# Critical hole radius for break-up of an interfacial oxide

## Setting and conventions

- Stack: polysilicon / oxide of thickness $h$ / crystalline silicon, as in a passivating contact. Here $h$ = 1.5 nm.
- A cylindrical hole of radius $r$ runs through the oxide and is filled with silicon. Inside it, polysilicon and crystal meet at a boundary.
- $\gamma_i$: energy per area of a silicon-oxide interface, the same for the flat faces and the hole wall.
- $\gamma_b$: energy per area of the exposed polysilicon-crystal boundary.
- $\Delta G(r)$: energy with the hole minus energy of the intact film. Temperature, phase volumes and bulk energies per volume are fixed, and strain energy is left out.
- Displaced oxide is taken to add no interface area.
- Atoms are mobile, and the rim moves in the direction that lowers $\Delta G$. A hole therefore grows if $d\Delta G/dr<0$ and shrinks if $d\Delta G/dr>0$.
- Model values: assumed $\gamma_i$ = 0.8 J/m² and assumed $\gamma_b$ = 0.5 J/m². All radii and energies computed below belong to this model.

## Wrong attempt: its critical radius is false

The subscript w marks wrong quantities.

1. The wall has area $2\pi rh$ and costs $2\pi rh\,\gamma_i$.
2. The new boundary costs $\pi r^2\gamma_b$.
3. The hole removes silicon-oxide interface over its cross-section, which gains $\pi r^2\gamma_i$.

The sum is

$$\Delta G_w = 2\pi rh\,\gamma_i-\pi r^2(\gamma_i-\gamma_b).$$

Setting the slope to zero gives

$$r_w=\frac{h\,\gamma_i}{\gamma_i-\gamma_b}\qquad(\gamma_i>\gamma_b).$$

With the model values, $r_w$ = 4 nm. **This answer is wrong.**

## Symptom

Compare the end states without using the hole formula. Over a wide patch:

- with oxide, the stack carries two silicon-oxide interfaces, hence $2\gamma_i$ per area;
- without oxide, it carries one polysilicon-crystal boundary, hence $\gamma_b$ per area.

The wall term grows as $r$ and the patch area as $r^2$, so the wall drops out of the energy per area as $r\to\infty$. A correct $\Delta G$ must therefore obey

$$\lim_{r\to\infty}\frac{\Delta G}{\pi r^2}=\gamma_b-2\gamma_i .$$

The wrong expression tends to $\gamma_b-\gamma_i$ instead. In the model this is −0.300 J/m², where the end states require −1.10 J/m². The mismatch is $\gamma_i$: one interface is missing from the count.

The same fault shows in the range $\gamma_i\le\gamma_b<2\gamma_i$. There the wrong slope,

$$\frac{d\Delta G_w}{dr}=2\pi\left[h\gamma_i+r(\gamma_b-\gamma_i)\right],$$

is positive for every $r$, so no hole would ever grow. Yet the end states show that opening a sufficiently wide patch lowers the energy.

## Faulty line

Line 3 is at fault. The oxide has an upper face against the polysilicon and a lower face against the crystal. A through-hole removes a disc of area $\pi r^2$ from each, so the gain is $2\pi r^2\gamma_i$.

## Mended derivation

| Surface | Change in area | Change in energy |
|---|---|---|
| upper oxide face | $-\pi r^2$ | $-\pi r^2\gamma_i$ |
| lower oxide face | $-\pi r^2$ | $-\pi r^2\gamma_i$ |
| hole wall | $+2\pi rh$ | $+2\pi rh\,\gamma_i$ |
| polysilicon-crystal boundary | $+\pi r^2$ | $+\pi r^2\gamma_b$ |

Sum:

$$\Delta G=2\pi rh\,\gamma_i-\pi r^2(2\gamma_i-\gamma_b).$$

Slope:

$$\frac{d\Delta G}{dr}=2\pi\left[h\gamma_i-r(2\gamma_i-\gamma_b)\right].$$

**Case $2\gamma_i>\gamma_b$.** The slope vanishes at

$$\boxed{\,r^*=\frac{h\,\gamma_i}{2\gamma_i-\gamma_b}\,}$$

The second derivative is $-2\pi(2\gamma_i-\gamma_b)<0$, so $r^*$ is a maximum of $\Delta G$. Holes with $r>r^*$ grow; holes with $r<r^*$ shrink.

**Case $2\gamma_i\le\gamma_b$.** The slope is positive for every $r$, and no hole grows.

The energy at the maximum is the barrier for opening a hole in an intact film:

$$\Delta G^*=\frac{\pi h^2\gamma_i^2}{2\gamma_i-\gamma_b}.$$

Factoring the energy gives

$$\Delta G=\pi r(2\gamma_i-\gamma_b)(2r^*-r).$$

Hence a hole with $r^*<r<2r^*$ still costs energy relative to the intact film, but it grows. The criterion for growth is the sign of the slope, not the sign of $\Delta G$.

## Check on the displaced oxide

Let each hole sit in a cell of area $A$, and let the displaced oxide thicken the remaining film uniformly. Volume conservation gives the new thickness

$$h'=\frac{h}{1-x},\qquad x=\frac{\pi r^2}{A}.$$

The flat faces keep the areas counted above, while the wall area becomes $2\pi rh'$. The stationary condition turns into

$$r=r^*\,\frac{1+x}{(1-x)^2}.$$

To first order in $x$, the root near $r^*$ is

$$r\approx r^*\left(1+\frac{3\pi r^{*2}}{A}\right).$$

For an assumed square cell of side 100 nm, solving the full condition raises the critical radius by 0.11 %. As $A\to\infty$ at fixed $r^*$, the shift vanishes and the boxed result returns.

## Size of the error

Dividing the two radii gives

$$\frac{r_w}{r^*}=\frac{2\gamma_i-\gamma_b}{\gamma_i-\gamma_b}=1+\frac{\gamma_i}{\gamma_i-\gamma_b}.$$

For $0\le\gamma_b<\gamma_i$ this ratio is at least 2, and it diverges as $\gamma_b\to\gamma_i$ from below. The barriers have the same ratio, because each barrier equals $\pi h\gamma_i$ times its critical radius.

For the 1.5 nm oxide with the assumed energies:

| Quantity | Wrong | Mended |
|---|---|---|
| critical radius (nm) | 4 | 1.09 |
| barrier (eV) | 94.1 | 25.7 |

The slip makes the critical radius too large by 2.91 nm, a factor of 3.67.

It can also reverse the verdict on a given hole. Define the outward driving force per length of rim as

$$f=-\frac{1}{2\pi r}\frac{d\Delta G}{dr}=(2\gamma_i-\gamma_b)-\frac{\gamma_i h}{r}.$$

Take a hole of radius 2.5 nm:

- mended count: $f$ = 0.620 N/m, so the hole grows;
- wrong count: $f_w$ = −0.180 N/m, so the hole would shrink.

The two counts disagree in this way for every radius between $r^*$ and $r_w$.

The mended driving force crosses zero at $r^*$ and the wrong one only at $r_w$, so between these radii the two curves lie on opposite sides of zero, and the hole of radius 2.5 nm falls in this window. Plotted are $f$ and $f_w$ against the hole radius $r$, with $h$ = 1.5 nm, $\gamma_i$ = 0.8 J/m² and $\gamma_b$ = 0.5 J/m² held fixed.

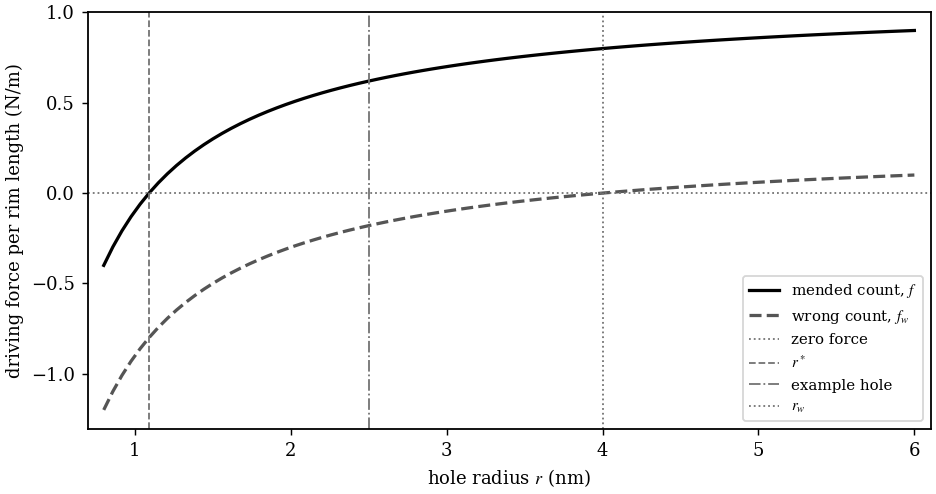

